# Compression of threshold spread by soft programming

Dear colleague,

Your two over-erased NOR cells differ in threshold by $D=$ 1 V, and one soft-programming pulse moves them by different amounts. The gap that remains follows from the gate-current law and the coupling ratio.

**Premises and conventions.** The cells are equal except for their stored charge $Q$. All terminal voltages are constant during the pulse. $I>0$ is the rate at which electron charge arrives on the floating gate, so $dQ/dt=-I$, and no other current reaches that gate. Over the whole range traversed,

$$I=I_*\,e^{V_{FG}/V_0},$$

with $V_0=$ 0.2 V and the same $I_*$ for both cells. With total floating-gate capacitance $C_T$ and control-gate coupling ratio $a$,

$$V_{FG}=aV_{CG}+\frac{Q}{C_T}+B,$$

where $B$ collects the other terminals' contributions and is common to both cells. The threshold $V_T$ is the control-gate voltage that brings the floating gate to a fixed potential under fixed read biases. Hence $V_T=\text{const}-Q/(aC_T)$. For the numbers I take an assumed $a=$ 0.6.

The slow cell (s) has the higher threshold and the fast cell (f) the lower one. Time is measured as $x=t/t_0$, with $t_0=C_TV_0/I_s(0)$. The pulse considered here has $x=$ 0.5.

## A wrong attempt

**This attempt is wrong, and so is its answer.**

- **W1.** The slow cell's threshold rises by $s_s=(V_0/a)\ln(1+x)$, which is 0.135 V for this pulse.
- **W2.** The cells are built alike and receive the same pulse, so the fast cell's threshold rises by the same amount, $s_f=s_s$.
- **W3.** The gap therefore stays at $D$. **Wrong answer: 1 V.**

## The symptom

Start the same argument from the fast cell. Its lower threshold means more positive stored charge, so its floating gate sits higher by $aD$ and its initial current is

$$I_f(0)=I_s(0)\,e^{aD/V_0}.$$

This is 20.1 times the slow cell's current. The formula in W1, with this current in place of $I_s(0)$, gives a "common" shift of 0.801 V instead of 0.135 V. One common shift cannot have two values.

## The faulty line

The faulty line is W2. Equal construction and equal terminal voltages do not give equal floating-gate voltages when the stored charges differ. The current depends on the floating-gate voltage, so the thresholds do not shift rigidly. W1 is sound, as the derivation below shows.

## The mended derivation

Let $s$ be the threshold rise of either cell since the start of the pulse. From $V_T=\text{const}-Q/(aC_T)$,

$$\frac{ds}{dt}=\frac{I}{aC_T}.$$

A rise $s$ lowers the floating-gate voltage by $as$, so $I=I(0)\,e^{-as/V_0}$. Separating variables gives

$$\int_0^{s}e^{au/V_0}\,du=\frac{V_0}{a}\left(e^{as/V_0}-1\right)=\frac{I(0)\,t}{aC_T},$$

and therefore

$$s=\frac{V_0}{a}\ln\left(1+\frac{I(0)\,t}{C_TV_0}\right).$$

Inserting the two initial currents,

$$s_s=\frac{V_0}{a}\ln(1+x),\qquad s_f=\frac{V_0}{a}\ln\left(1+x\,e^{aD/V_0}\right).$$

The remaining gap is $G=D+s_s-s_f$. Writing $D=(V_0/a)\ln e^{aD/V_0}$ and combining the logarithms,

$$\boxed{G(x)=\frac{V_0}{a}\ln\frac{1+x}{e^{-aD/V_0}+x}}$$

At $x=0$ this returns $D$. Its derivative is

$$\frac{dG}{dx}=-\frac{V_0}{a}\,\frac{1-e^{-aD/V_0}}{(1+x)(e^{-aD/V_0}+x)}<0,$$

so the gap shrinks throughout the pulse. It tends to zero as $x\to\infty$ but stays positive at every finite $x$, so the cells never exchange order.

Since $e^{-aD/V_0}>0$, the gap also obeys

$$G(x)<\frac{V_0}{a}\ln\left(1+\frac1x\right),$$

a bound that does not contain the initial gap. For this pulse it is 0.366 V.

The plot below shows the remaining gap against pulse length for your pair and for pairs with twice and half its initial gap, all with $V_0=$ 0.2 V and $a=$ 0.6. Each curve starts close to its own initial gap, then falls and approaches the common bound from below. Long pulses therefore leave nearly the same gap whatever the initial one was.

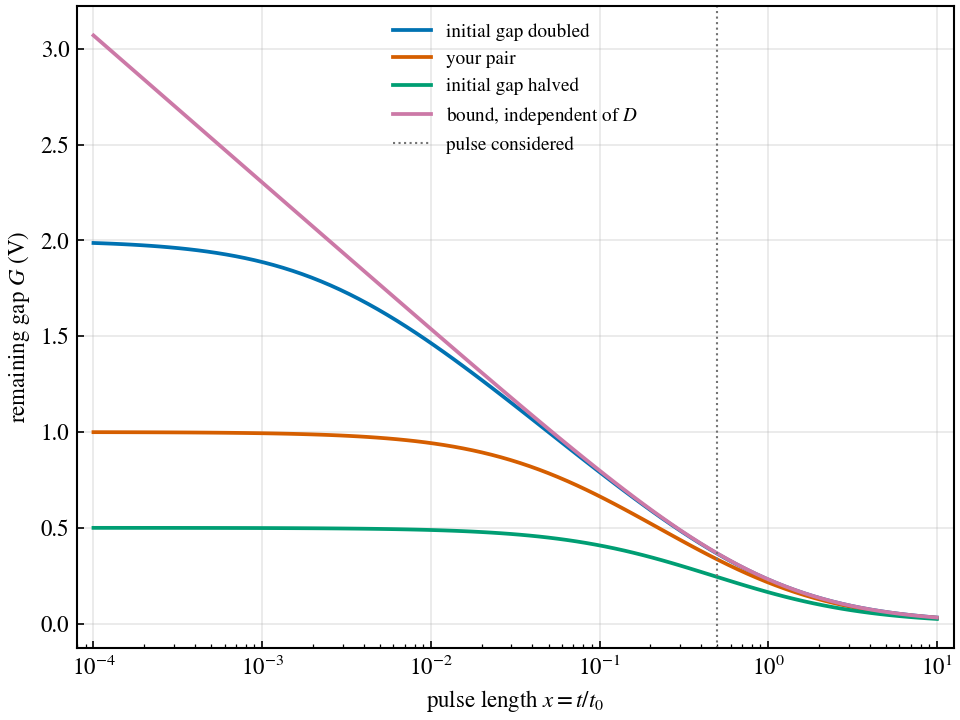

## The size of the error

For your pair, with the assumed coupling ratio, the correct gap after the pulse is **0.335 V**. The rigid-shift answer is too large by

$$D-G=\frac{V_0}{a}\ln\frac{1+x\,e^{aD/V_0}}{1+x},$$

which is **0.665 V**, or 199 percent of the correct gap. Because W1 gives the slow cell correctly, the whole error falls on the fast cell: its final threshold is predicted too low by this same amount.

To choose a pulse for a desired gap $g$ with $0<g<D$, solve the boxed result for $x$:

$$x=\frac{1-e^{-a(D-g)/V_0}}{e^{ag/V_0}-1}.$$

For $g=$ 0.1 V the model pair needs $t=$ 2.67 $t_0$. You can obtain $t_0$ from the slow cell alone: its initial threshold slope is $V_0/(at_0)$, so $t_0$ equals $V_0/a$ divided by that slope.